# Starved-core condition for zero-order deposition

## Statement

Coaxial wafers of radius $R$ stand in a hot-wall batch reactor, with a free gap $d$ between facing surfaces. The reactant has concentration $c_e$ at the wafer edge and reaches the interior of the gap by radial diffusion with coefficient $D$. Each face consumes it at the constant flux $w$ (molecules per unit area of one face and unit time) wherever reactant is present. Define the starvation number

$$\Lambda=\frac{wR^2}{2Dd\,c_e}.$$

**Condition.** For $\Lambda\le 1$ the film covers the whole wafer at a uniform rate. For $\Lambda>1$ the centre is starved, and a disc of radius $p$, with $0<p<R$, stays bare.

**Core radius.** For $\Lambda>1$ the radius $p$ is the unique solution of

$$c_e=\frac{w}{2Dd}\left[R^2-p^2-2p^2\ln\frac{R}{p}\right].$$

**Effectiveness factor.** The ratio of the actual deposition on a face to the deposition at flux $w$ over the whole face is

$$\eta=1-\frac{p^2}{R^2}\quad(\Lambda>1),\qquad \eta=1\quad(\Lambda\le1).$$

## Premises and conventions

1. The state is steady, isothermal and axially symmetric. The radial coordinate $r$ runs from the wafer axis, $r=0$, to the edge, $r=R$.
2. The concentration $c(r)$ is a number density and is taken as uniform across the gap. The film is thin enough for $d$ to be treated as constant.
3. The reactant is dilute in a carrier gas. Its radial flux, positive outward, is $-D\,dc/dr$ with constant $D$; radial convection is left out.
4. No reactant is formed or consumed in the gas. The two faces that bound a gap are its sinks.
5. The concentration at the edge is fixed: $c(R)=c_e>0$.
6. The flux $s(r)$ into each face obeys the zero-order law
$$s=w\ \text{ where } c>0,\qquad 0\le s\le w\ \text{ where } c=0,$$
with constant $w>0$.

Premise 6 is the saturated limit of a Langmuir rate law. Let the surface flux be

$$s=w\,\frac{c}{c+c_h},$$

where $c_h$ is the concentration at which half the saturated flux is reached. At any fixed $c>0$, $s\to w$ as $c_h\to0$. At $c=0$ the surface cannot consume more than diffusion delivers, so the law there sets an interval, and the material balance selects the value within it.

## Proof

### Step 1: Material balance in the gap

Take the ring of gas between $r$ and $r+\Delta r$. Diffusion carries reactant inward through its outer cylindrical surface at the rate $2\pi(r+\Delta r)\,d\,D\,c'(r+\Delta r)$, and out through its inner surface at the rate $2\pi r\,d\,D\,c'(r)$. A prime denotes $d/dr$. The ring touches two faces, each of area $2\pi r\,\Delta r$ to first order in $\Delta r$. In the steady state the net supply equals the consumption:

$$2\pi dD\left[(r+\Delta r)c'(r+\Delta r)-rc'(r)\right]=2\cdot2\pi r\,\Delta r\,s(r).$$

Division by $2\pi\,\Delta r$ and the limit $\Delta r\to0$ give

$$Dd\,\frac{d}{dr}\left(r\frac{dc}{dr}\right)=2rs.\tag{1}$$

The factor 2 on the right counts the two faces. There is no point source or sink on the axis, so $rc'\to0$ as $r\to0$. Integration of (1) from the axis then gives

$$r\,c'(r)=\frac{2}{Dd}\int_0^r s(r')\,r'\,dr'\ \ge 0.\tag{2}$$

Hence $c$ never decreases with increasing $r$. If $c$ vanishes at some radius, it vanishes at every smaller radius too, because it cannot be negative. Any region without reactant is therefore a disc centred on the axis. Its radius is smaller than $R$, because $c(R)=c_e>0$ and $c$ is continuous.

### Step 2: Full coverage and the threshold

Suppose that $c>0$ for all $r>0$. Then $s=w$ there, and (2) becomes

$$r\,c'=\frac{w}{Dd}\,r^2,\qquad c'=\frac{w}{Dd}\,r.$$

Integration from $r$ to $R$ with $c(R)=c_e$ gives

$$c(r)=c_e-\frac{w}{2Dd}\left(R^2-r^2\right).\tag{3}$$

The lowest value lies on the axis:

$$c(0)=c_e-\frac{wR^2}{2Dd}=c_e(1-\Lambda).\tag{4}$$

For $\Lambda<1$ this value is positive, and (3) satisfies all premises. For $\Lambda=1$ the concentration vanishes on the axis alone, a single point of zero area, and the whole face is still coated at flux $w$. For $\Lambda>1$ equation (4) gives a negative concentration. The supposition then contradicts itself, and a disc $r\le p$ with $p>0$ and $c=0$ must exist.

### Step 3: Conditions at the rim of the core

Let $\Lambda>1$. For $r<p$ the concentration is identically zero, so $c'=0$, and (1) gives $s=0$. No film grows on the core.

At $r=p$ the concentration is continuous:

$$c(p)=0.\tag{5}$$

The gradient is continuous as well. To show this, integrate (1) over a narrow interval around $p$ and use $s\le w$:

$$0\le Dd\,\Big[r\,c'\Big]_{p-\delta}^{p+\delta}=\int_{p-\delta}^{p+\delta}2rs\,dr\le\int_{p-\delta}^{p+\delta}2rw\,dr=4wp\,\delta .$$

The right-hand side tends to zero with $\delta$. A jump of the gradient would require an unbounded surface flux on the circle $r=p$, which premise 6 excludes. Since $c'=0$ inside the core,

$$c'(p)=0.\tag{6}$$

Equation (1) is of second order in $c$. In the coated ring its two integration constants are set by (5) and (6). The edge condition $c(R)=c_e$ remains and fixes the unknown radius $p$.

### Step 4: Profile in the coated ring

For $p<r\le R$ the flux is $s=w$. Integration of (1) from $p$ to $r$, with (6), gives

$$r\,c'(r)=\frac{2w}{Dd}\int_p^r r'\,dr'=\frac{w}{Dd}\left(r^2-p^2\right),$$

and hence

$$c'(r)=\frac{w}{Dd}\left(r-\frac{p^2}{r}\right).\tag{7}$$

This gradient is positive for $r>p$, so the concentration in the ring is positive, as the use of $s=w$ requires. A second integration, with (5), gives

$$c(r)=\frac{w}{2Dd}\left[r^2-p^2-2p^2\ln\frac rp\right],\qquad p\le r\le R.\tag{8}$$

Setting $r=R$ and $c(R)=c_e$ yields the stated equation for the core radius:

$$c_e=\frac{w}{2Dd}\left[R^2-p^2-2p^2\ln\frac{R}{p}\right].\tag{9}$$

### Step 5: One core radius for each $\Lambda>1$

Let $y=p^2/R^2$ be the bare fraction of the face. Since $2\ln(R/p)=-\ln y$, division of (9) by $wR^2/(2Dd)$ gives

$$\frac1\Lambda=g(y),\qquad g(y)=1-y+y\ln y.\tag{10}$$

The derivative is

$$g'(y)=-1+\ln y+1=\ln y,$$

which is negative for $0<y<1$. The end values are $g(y)\to1$ as $y\to0$, because $y\ln y\to0$, and $g(1)=0$. Thus $g$ falls continuously and strictly from 1 to 0. Every value $1/\Lambda$ between 0 and 1 is reached at exactly one $y$. For $\Lambda>1$ there is one core radius $p=R\sqrt y$, and it grows with $\Lambda$.

### Step 6: No other solution

The profiles found above are the sole solutions of the boundary-value problem. Let $(c_1,s_1)$ and $(c_2,s_2)$ both satisfy the premises for the same data, and write $u=c_1-c_2$ and $\sigma=s_1-s_2$. Subtraction of the two balances (1) gives

$$Dd\,(r\,u')'=2r\sigma.$$

Multiply by $u$ and integrate from 0 to $R$. In the integration by parts the boundary term $r\,u\,u'$ vanishes at $R$, where $u=0$, and on the axis, where $r\,u'\to0$ and $u$ is bounded. What remains is

$$-Dd\int_0^R r\,(u')^2\,dr=2\int_0^R r\,\sigma u\,dr.\tag{11}$$

The product $\sigma u$ is never negative. Where $c_1>c_2\ge0$, premise 6 gives $s_1=w\ge s_2$, so both factors are non-negative. Where $c_2>c_1\ge0$, both are non-positive. Where $c_1=c_2$, the product is zero. The left side of (11) is therefore at most zero and the right side at least zero, so both vanish. It follows that $u'=0$, and with $u(R)=0$ that $u=0$ everywhere.

The full-coverage profile (3) is thus the solution for $\Lambda\le1$, and the starved profile (8) with its empty core is the solution for $\Lambda>1$. The condition $\Lambda>1$ is both necessary and sufficient for a bare core.

### Step 7: Effectiveness factor

The reactant consumed by one face per unit time is

$$\int_p^R w\,2\pi r\,dr=\pi w\left(R^2-p^2\right).$$

The reference value, with flux $w$ on the whole face, is $\pi wR^2$. Their ratio is

$$\eta=\frac{R^2-p^2}{R^2}=1-\frac{p^2}{R^2}=1-y.\tag{12}$$

The supply through the wafer edge confirms the count. From (7), the reactant that enters one gap per unit time is

$$2\pi R\,d\,D\,c'(R)=2\pi w\left(R^2-p^2\right),$$

which is twice the consumption of one face, as two faces per gap require. This completes the proof.

## Consequences

### Closed form for the bare fraction

Equation (10) can be written as $y(\ln y-1)=-(1-1/\Lambda)$. With $u=\ln y-1$, so that $y=e^{1+u}$, it becomes

$$u\,e^{u}=-\frac{1-1/\Lambda}{e}.$$

Because $y<1$, the required root has $u<-1$. It belongs to the branch $W_{-1}$ of the Lambert function, the inverse of $ue^u$ with values at or below $-1$. Therefore

$$\frac{p^2}{R^2}=\exp\left[1+W_{-1}\left(-\frac{1-1/\Lambda}{e}\right)\right],\qquad \Lambda>1.\tag{13}$$

### Opening of the core at the threshold

Differentiation of (10) with respect to $\Lambda$ gives $-1/\Lambda^2=\ln y\,\,dy/d\Lambda$, so that

$$\frac{dy}{d\Lambda}=\frac{1}{\Lambda^2\ln(1/y)},\qquad
\frac{dp}{d\Lambda}=\frac{R}{2\sqrt y}\,\frac{dy}{d\Lambda}=\frac{R}{2\Lambda^2\sqrt y\,\ln(1/y)}.$$

As $\Lambda\to1$ from above, $y\to0$. The bare area then starts with zero slope, because $\ln(1/y)\to\infty$. The core radius starts with infinite slope, because $\sqrt y\,\ln(1/y)\to0$. A small step of $\Lambda$ past the threshold thus produces a disproportionately large change of radius while the lost area is still small.

The plot below shows the relative core radius $p/R$ and the effectiveness factor $\eta$ as functions of $\Lambda$ on both sides of the threshold. The core radius rises steeply from zero at $\Lambda=1$, whereas $\eta$ leaves its full-coverage value of 1 gradually.

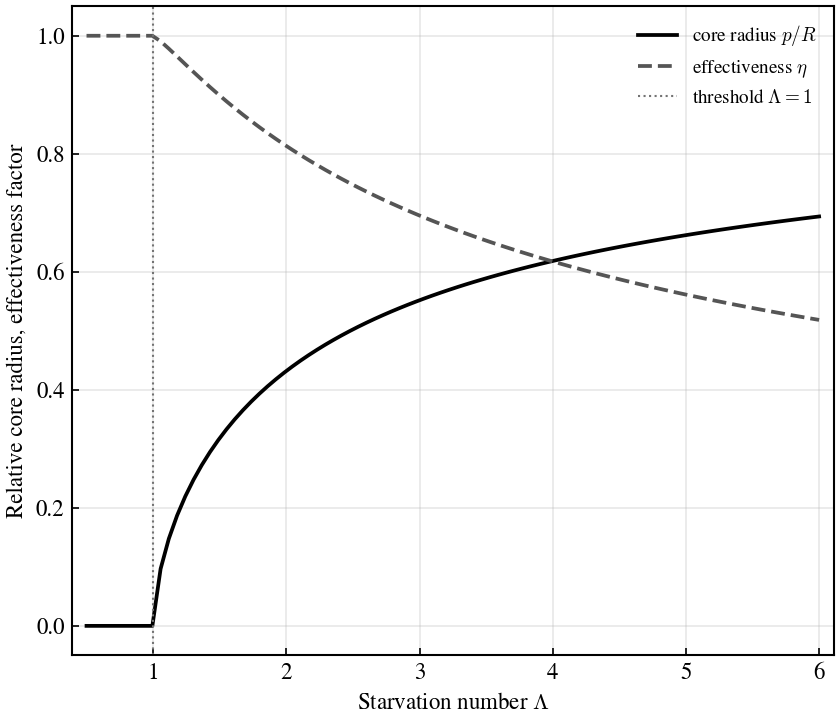

### Strong starvation

In terms of $\eta=1-y$, equation (10) reads

$$\frac1\Lambda=\eta+(1-\eta)\ln(1-\eta)=\sum_{n=2}^{\infty}\frac{\eta^n}{n(n-1)},\qquad 0<\eta<1.$$

The series follows from $\ln(1-\eta)=-\sum_{n\ge1}\eta^n/n$. All its terms are positive, and the first is $\eta^2/2$. Hence

$$\eta<\sqrt{\frac{2}{\Lambda}}.\tag{14}$$

As $\Lambda\to\infty$ this bound forces $\eta\to0$. The first term then dominates the series, and the ratio of the two sides of (14) tends to 1. The width of the coated ring is

$$R-p=R\left(1-\sqrt{1-\eta}\right)=\frac{R\,\eta}{1+\sqrt{1-\eta}},$$

and its leading form is $R\eta/2$. With $\eta\simeq\sqrt{2/\Lambda}$ this gives

$$R-p\simeq\frac{R}{\sqrt{2\Lambda}}=\sqrt{\frac{Dd\,c_e}{w}}.$$

The wafer radius has dropped out: in this limit reactant penetrates a fixed distance from the edge.

### Thickness profile and choice of gap

Let $n_f$ be the number of deposited formula units per unit film volume, and let each consumed molecule supply one unit. The growth rate on the coated ring is then $G=w/n_f$. After a time $t$ the film thickness is $Gt$ for $r>p$ and zero for $r<p$. The thickness is a step function of radius, and the average growth rate over the face is $\eta G$.

At fixed $w$, $D$, $R$ and $c_e$, the starvation number is inversely proportional to the gap. The smallest gap that gives full coverage follows from $\Lambda=1$:

$$d_{\min}=\frac{wR^2}{2D\,c_e}=\Lambda d.\tag{15}$$

### Total pressure at fixed composition

Let the gas be ideal, with total pressure $P$ and reactant mole fraction $x$ at the edge, so that $c_e=xP/(k_BT)$. Let the diffusion coefficient vary as $D=D_1P_1/P$ at fixed temperature, where $D_1$ is its value at pressure $P_1$. Then

$$D\,c_e=\frac{x\,D_1P_1}{k_BT},$$

which does not contain $P$. In the saturated regime $w$ does not depend on $P$ either. A change of total pressure at fixed mole fraction therefore leaves $\Lambda$, $p$ and $\eta$ unchanged. A higher mole fraction lowers $\Lambda$ in inverse proportion.

## Numerical illustration: a model of TEOS oxide in saturation

Silicon dioxide is deposited from tetraethoxysilane (TEOS), $\mathrm{Si(OC_2H_5)_4}$. Each consumed molecule is taken to leave its one silicon atom in the film as one $\mathrm{SiO_2}$ unit. The surface is taken to be saturated, so that premise 6 applies.

**Conditions.** The temperature is 1000 K, the total pressure 800 Pa and the TEOS partial pressure at the wafer edge 40 Pa. The wafer radius is 150 mm and the gap 5 mm.

**Assumed model parameters.** The saturated growth rate is assumed to be $G=$ 0.7 nm/s, the density of $\mathrm{SiO_2}$ units in the film $n_f=$ 2.2 × 10²² cm⁻³, and the diffusion coefficient of TEOS in the gas mixture at these conditions $D=$ 50 cm²/s. The results below belong to this model.

**Edge concentration.** The ideal gas law gives $c_e=P_{\mathrm{TEOS}}/(k_BT)=$ 2.90 × 10¹⁵ cm⁻³. The TEOS mole fraction is 0.050.

**Surface flux.** The flux into each face is $w=Gn_f=$ 1.54 × 10¹⁵ cm⁻² s⁻¹.

**Starvation number.** The definition gives $\Lambda=wR^2/(2Dd\,c_e)=$ 2.39. This exceeds 1, so the centre is starved. The full-coverage formula (4) would give $c(0)/c_e=$ −1.39, a negative concentration.

**Bare core.** The root of (10) is $y=$ 0.240. The core radius is $p=R\sqrt y=$ 73.4 mm, and the coated ring is 76.6 mm wide.

**Effectiveness.** Equation (12) gives $\eta=$ 0.760. The growth rate averaged over a face is $\eta G=$ 0.532 nm/s, while the coated ring itself grows at the full rate $G$.

**Remedy by spacing.** With all other data unchanged, (15) gives $d_{\min}=$ 12.0 mm. At this gap the concentration just reaches zero on the wafer axis, and the film covers the whole face.